\section*{Initial plasticisation slope of the glass transition: limits and scaling}

\subsection*{Premises}

A resin (label p) holds dissolved water (label w) at fixed pressure. With masses $m_{\mathrm p}$ and $m_{\mathrm w}$, the water mass fraction $w$ and the uptake $u$ referred to the dry resin are
\begin{equation}
w=\frac{m_{\mathrm w}}{m_{\mathrm p}+m_{\mathrm w}},\qquad
u=\frac{m_{\mathrm w}}{m_{\mathrm p}}=\frac{w}{1-w}.
\end{equation}
Entropies and heat capacities are per unit mass; temperatures are absolute. Four premises fix the range of validity.
\begin{enumerate}
\item The liquid and glass entropies of each pure component are equal at its glass transition, $T_{g\mathrm p}$ or $T_{g\mathrm w}$, with $T_{g\mathrm w}<T_{g\mathrm p}$.
\item The heat-capacity steps $\Delta C_{p\mathrm p}$ and $\Delta C_{p\mathrm w}$, liquid minus glass, are positive and constant, both branches being continued over the interval from $T_{g\mathrm w}$ to $T_{g\mathrm p}$.
\item The mixture is one ideal phase: its entropy is the mass-weighted sum of the pure entropies plus a mixing term that is the same in liquid and glass.
\item The entropy of the mixture is continuous at its transition $T_g$.
\end{enumerate}

\subsection*{Entropy balance}

Integrate $ds=C_p\,dT/T$ along both branches. By premises 1 and 2, the liquid-minus-glass entropy of component $i$ is
\begin{equation}
\Delta s_i(T)=\int_{T_{gi}}^{T}\frac{\Delta C_{pi}}{T'}\,dT'=\Delta C_{pi}\ln\frac{T}{T_{gi}}.
\end{equation}
The mixing term cancels by premise 3, and premise 4 gives
\begin{equation}\label{eq:balance}
(1-w)\,\Delta C_{p\mathrm p}\ln\frac{T_g}{T_{g\mathrm p}}
+w\,\Delta C_{p\mathrm w}\ln\frac{T_g}{T_{g\mathrm w}}=0 .
\end{equation}
The left side increases with $T_g$ and changes sign between $T_{g\mathrm w}$ and $T_{g\mathrm p}$, so there is one root, and it lies in that interval.

\subsection*{Dimensional analysis}

Six quantities enter: three temperatures, two steps and $w$. They carry two independent dimensions, temperature and specific heat capacity. Four groups remain: $T_g/T_{g\mathrm p}$, $w$ and
\begin{equation}
k=\frac{\Delta C_{p\mathrm w}}{\Delta C_{p\mathrm p}},\qquad
L=\ln\frac{T_{g\mathrm p}}{T_{g\mathrm w}}>0 .
\end{equation}
Hence a common factor in both steps leaves $T_g$ unchanged, and the initial slope is $T_{g\mathrm p}$ times a function of $k$ and $L$.

The balance (\ref{eq:balance}) merges $w$ and $k$ into one variable, $x=ku$:
\begin{equation}\label{eq:full}
T_g=T_{g\mathrm p}\,e^{-L\phi},\qquad
\phi=\frac{x}{1+x}=\frac{kw}{1+(k-1)w}.
\end{equation}
Here $\phi$ is the water's share of the mixture's heat-capacity step. For any $k$ and $L$, the quantity $L^{-1}\ln(T_{g\mathrm p}/T_g)$ falls on the single curve $x/(1+x)$. Define the depression $D=T_{g\mathrm p}-T_g$, positive for a lowering.

\subsection*{Little water}

Differentiate (\ref{eq:full}):
\begin{equation}\label{eq:deriv}
\frac{dT_g}{dw}=-\frac{kL\,T_g}{[1+(k-1)w]^2}<0 .
\end{equation}
At $w=0$ this gives the initial plasticisation slope $S$:
\begin{equation}\label{eq:slope}
S=-\left.\frac{dT_g}{dw}\right|_{w=0}
=\frac{\Delta C_{p\mathrm w}}{\Delta C_{p\mathrm p}}\,T_{g\mathrm p}\ln\frac{T_{g\mathrm p}}{T_{g\mathrm w}},
\qquad D=Sw+O(w^2).
\end{equation}
Its scaling exponents, each with the other two parameters fixed, are
\begin{equation}\label{eq:exponents}
\frac{\partial\ln S}{\partial\ln k}=1,\qquad
\frac{\partial\ln S}{\partial\ln T_{g\mathrm p}}=1+\frac1L,\qquad
\frac{\partial\ln S}{\partial\ln T_{g\mathrm w}}=-\frac1L .
\end{equation}

For the leading correction, insert $\phi=kw-k(k-1)w^2+O(w^3)$ into $D/T_{g\mathrm p}=L\phi-L^2\phi^2/2+O(\phi^3)$:
\begin{equation}\label{eq:second}
D=Sw\,[1-bw+O(w^2)],\qquad b=k-1+\frac{kL}{2}.
\end{equation}
The coefficient $b$ changes sign at $k_0=2/(2+L)$. At small $w$, the linear law $Sw$ overestimates $D$ for $k>k_0$ and underestimates it for $k<k_0$. For $b>1$ the quadratic term matches the linear one in size at $w_*=1/b$.

In terms of the uptake, $\phi=x-x^2+O(x^3)$ and $Su=T_{g\mathrm p}Lx$, so
\begin{equation}\label{eq:smallx}
D=Su\left[1-\frac{x}{x_*}+O(x^2)\right],\qquad x_*=\frac{1}{1+L/2}.
\end{equation}
The slope is the same in $u$ as in $w$; the curvature differs. The linear regime is $u\ll u_*=x_*/k$.

The correction in (\ref{eq:smallx}) is also a bound. For $a\ge0$, $a-a^2/2\le1-e^{-a}\le a$; for $x\ge0$, $x-x^2\le\phi\le x$. Put $a=L\phi$ and combine:
\begin{equation}\label{eq:bound}
0\le1-\frac{D}{Su}\le\frac{u}{u_*}\qquad(u>0).
\end{equation}
Thus $u\le\varepsilon u_*$ keeps $D$ within a fraction $\varepsilon$ of $Su$.

\subsection*{Much water}

Since $1-\phi=1/(1+x)$, equation (\ref{eq:full}) also reads $T_g=T_{g\mathrm w}\,e^{L/(1+x)}$. For $x\gg1$ and $x\gg L$,
\begin{equation}\label{eq:largex}
T_g=T_{g\mathrm w}\left[1+\frac{L}{x}-\frac{L(1-L/2)}{x^2}+O(x^{-3})\right].
\end{equation}
By (\ref{eq:deriv}) the slope at $w=1$ has magnitude $T_{g\mathrm w}L/k$. The ratio of the dry-end slope to the wet-end slope is $k^2e^{L}$.

The two ends are linked by $\phi(x)+\phi(1/x)=1$, or $T_g(x)\,T_g(1/x)=T_{g\mathrm p}T_{g\mathrm w}$. The crossover from a resin-dominated to a water-dominated step is the symmetric point $x=1$:
\begin{equation}
w_c=\frac{1}{1+k},\qquad T_g(w_c)=\sqrt{T_{g\mathrm p}T_{g\mathrm w}} .
\end{equation}

\subsection*{Limits of the step ratio $k$}

Fix $L$ and $0<w<1$. The crossover $x=1$ lies at $k=1/u$.
\begin{itemize}
\item Small $k$, with $ku\ll x_*$: equation (\ref{eq:smallx}) applies. $D$ is proportional to $k$, with relative correction $-(1+L/2)ku$.
\item Large $k$, with $ku\gg1$ and $ku\gg L$: equation (\ref{eq:largex}) applies. $D$ saturates at $T_{g\mathrm p}-T_{g\mathrm w}$, with leading deficit $T_{g\mathrm w}L/(ku)$.
\end{itemize}
The limits $k\to\infty$ and $w\to0$ do not commute. Taking $k\to\infty$ first gives $T_{g\mathrm w}$; taking $w\to0$ first gives $T_{g\mathrm p}$. Half of the fall in $\ln T_g$ occurs in the layer $w<w_c$, which narrows as $1/k$.

Near equal steps, $\phi=w+(k-1)w(1-w)+O((k-1)^2)$, so $T_g$ is a corrected geometric mean:
\begin{equation}
T_g=T_{g\mathrm p}^{\,1-w}\,T_{g\mathrm w}^{\,w}\left[1-(k-1)L\,w(1-w)+O((k-1)^2)\right].
\end{equation}

\subsection*{Limits of the temperature ratio $L$}

\emph{Small $L$.} Compare with the arithmetic mean $T_A=(1-\phi)T_{g\mathrm p}+\phi T_{g\mathrm w}$, the Gordon--Taylor form with constant $k$. Expand both in $L$ at fixed $T_{g\mathrm p}$ and $\phi$; the zeroth and first orders cancel:
\begin{equation}
T_A-T_g=\tfrac12\,T_{g\mathrm p}\,\phi(1-\phi)L^2+O(L^3).
\end{equation}
The initial slope of $T_A$ has magnitude $S_A=k(T_{g\mathrm p}-T_{g\mathrm w})$, and
\begin{equation}\label{eq:ratio}
\frac{S}{S_A}=\frac{L}{1-e^{-L}}=1+\frac L2+O(L^2).
\end{equation}

\emph{Large $L$.} Hold $z=Lx$ fixed. Then $L\phi=z/(1+z/L)$ and
\begin{equation}
\frac{T_g}{T_{g\mathrm p}}=e^{-z}\left[1+\frac{z^2}{L}+O(L^{-2})\right].
\end{equation}
Linearity ends at $x$ of order $1/L$, while the water's share $\phi$ is still small.

\emph{Crossover.} In $1/x_*=1+L/2$, the 1 comes from the saturation of $\phi$ and the $L/2$ from the exponential. They are equal at $L=2$.

\subsection*{Numbers for a moulding compound resin}

Given: $T_{g\mathrm p}=430$~K and $u=0.5$\,\% of the dry resin mass, so $w=0.4975$\,\%. Assumed model parameters: $T_{g\mathrm w}=140$~K, $\Delta C_{p\mathrm w}=2000$~J/(kg\,K) and $\Delta C_{p\mathrm p}=400$~J/(kg\,K). The results below belong to this model.

The groups are $k=5$, $L=1.12$ and $x=0.025$. Equation (\ref{eq:slope}) gives a lowering of 24.1~K per per cent of water, hence $Sw=12.00$~K. With $b=6.81$, equation (\ref{eq:second}) corrects this to 11.60~K. The closed form (\ref{eq:full}) gives $D=11.61$~K and $T_g=418.4$~K. The linear law $Sw$ exceeds $D$ by 3.4\,\%.

The crossovers lie at $u_*=12.8$\,\%, $w_*=14.7$\,\% and $w_c=16.7$\,\%, the last with $T_g=245$~K. The given uptake is less than a tenth of $u_*$. The shortfall $1-D/(Su)$ is 3.76\,\%, against the bound of 3.90\,\% from (\ref{eq:bound}).

The expansion (\ref{eq:second}) for little water is compared with the closed form (\ref{eq:full}) in the plot of $D$ against $u$, at fixed $T_{g\mathrm p}=430$~K, $k=5$ and $L=1.12$. At the given uptake the three curves nearly coincide; with more water the linear law $Sw$ lies increasingly above $D$, while $Sw(1-bw)$ follows $D$ further, then falls below it and passes through a spurious maximum at $w=w_*/2$. Both approximations fail well before the uptake reaches $u_*=12.8$\,\%.

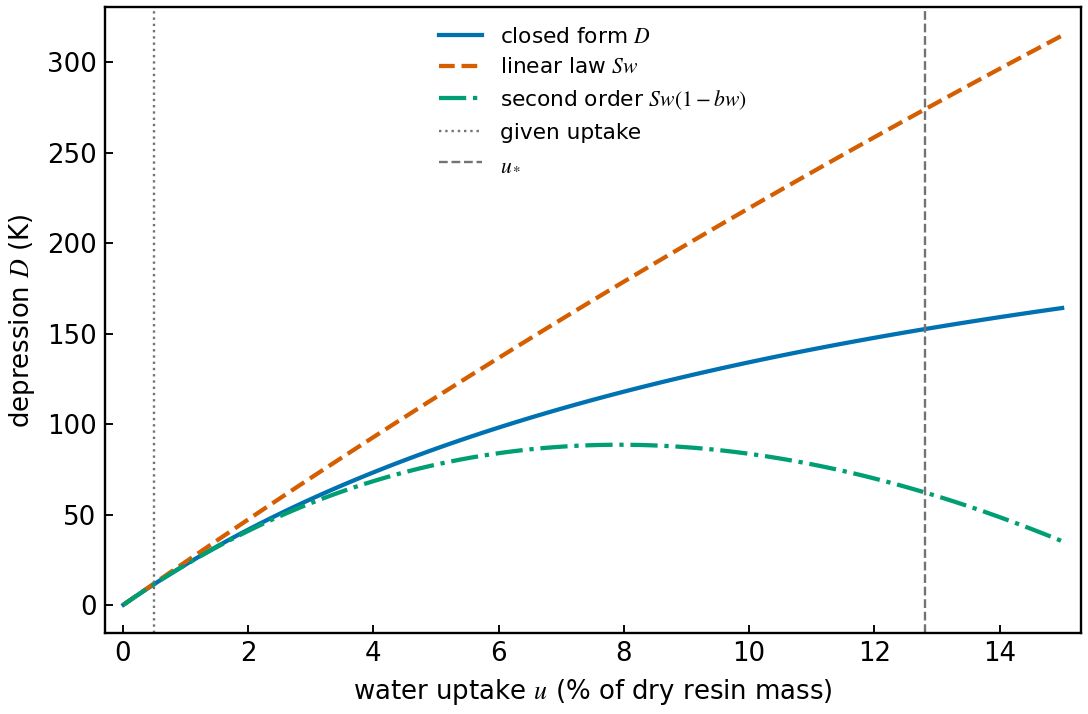

With premise 3 imposed at each uptake, the expansions compare as follows.
\begin{center}
\begin{tabular}{rrrrr}
\hline
$u$ (\%) & $x$ & $Sw$ (K) & $Sw(1-bw)$ (K) & $D$ (K)\\
\hline
0.1 & 0.005 & 2.41 & 2.39 & 2.39\\
0.5 & 0.025 & 12.00 & 11.60 & 11.61\\
2 & 0.100 & 47.3 & 41.0 & 41.7\\
10 & 0.500 & 219.3 & 83.6 & 134.2\\
\hline
\end{tabular}
\end{center}

Since $L<2$, saturation of $\phi$ supplies the larger part of the correction in (\ref{eq:smallx}). Since $L>1$, the setting lies outside the small-$L$ regime: (\ref{eq:ratio}) gives $S/S_A=1.66$. By (\ref{eq:exponents}), the exponents of $S$ are 1.89 for $T_{g\mathrm p}$ and $-0.891$ for $T_{g\mathrm w}$.

Finally, let the dry compound contain an assumed mass fraction $f=0.8$ of filler that holds no water and has no entropy difference between the two branches. The filler drops out of (\ref{eq:balance}), and the uptake referred to the dry compound is $(1-f)u=0.10$\,\%. An uptake quoted on that basis must be divided by $1-f$ before it enters (\ref{eq:smallx}); entered undivided, it would give 2.41~K in place of $Su=12.1$~K.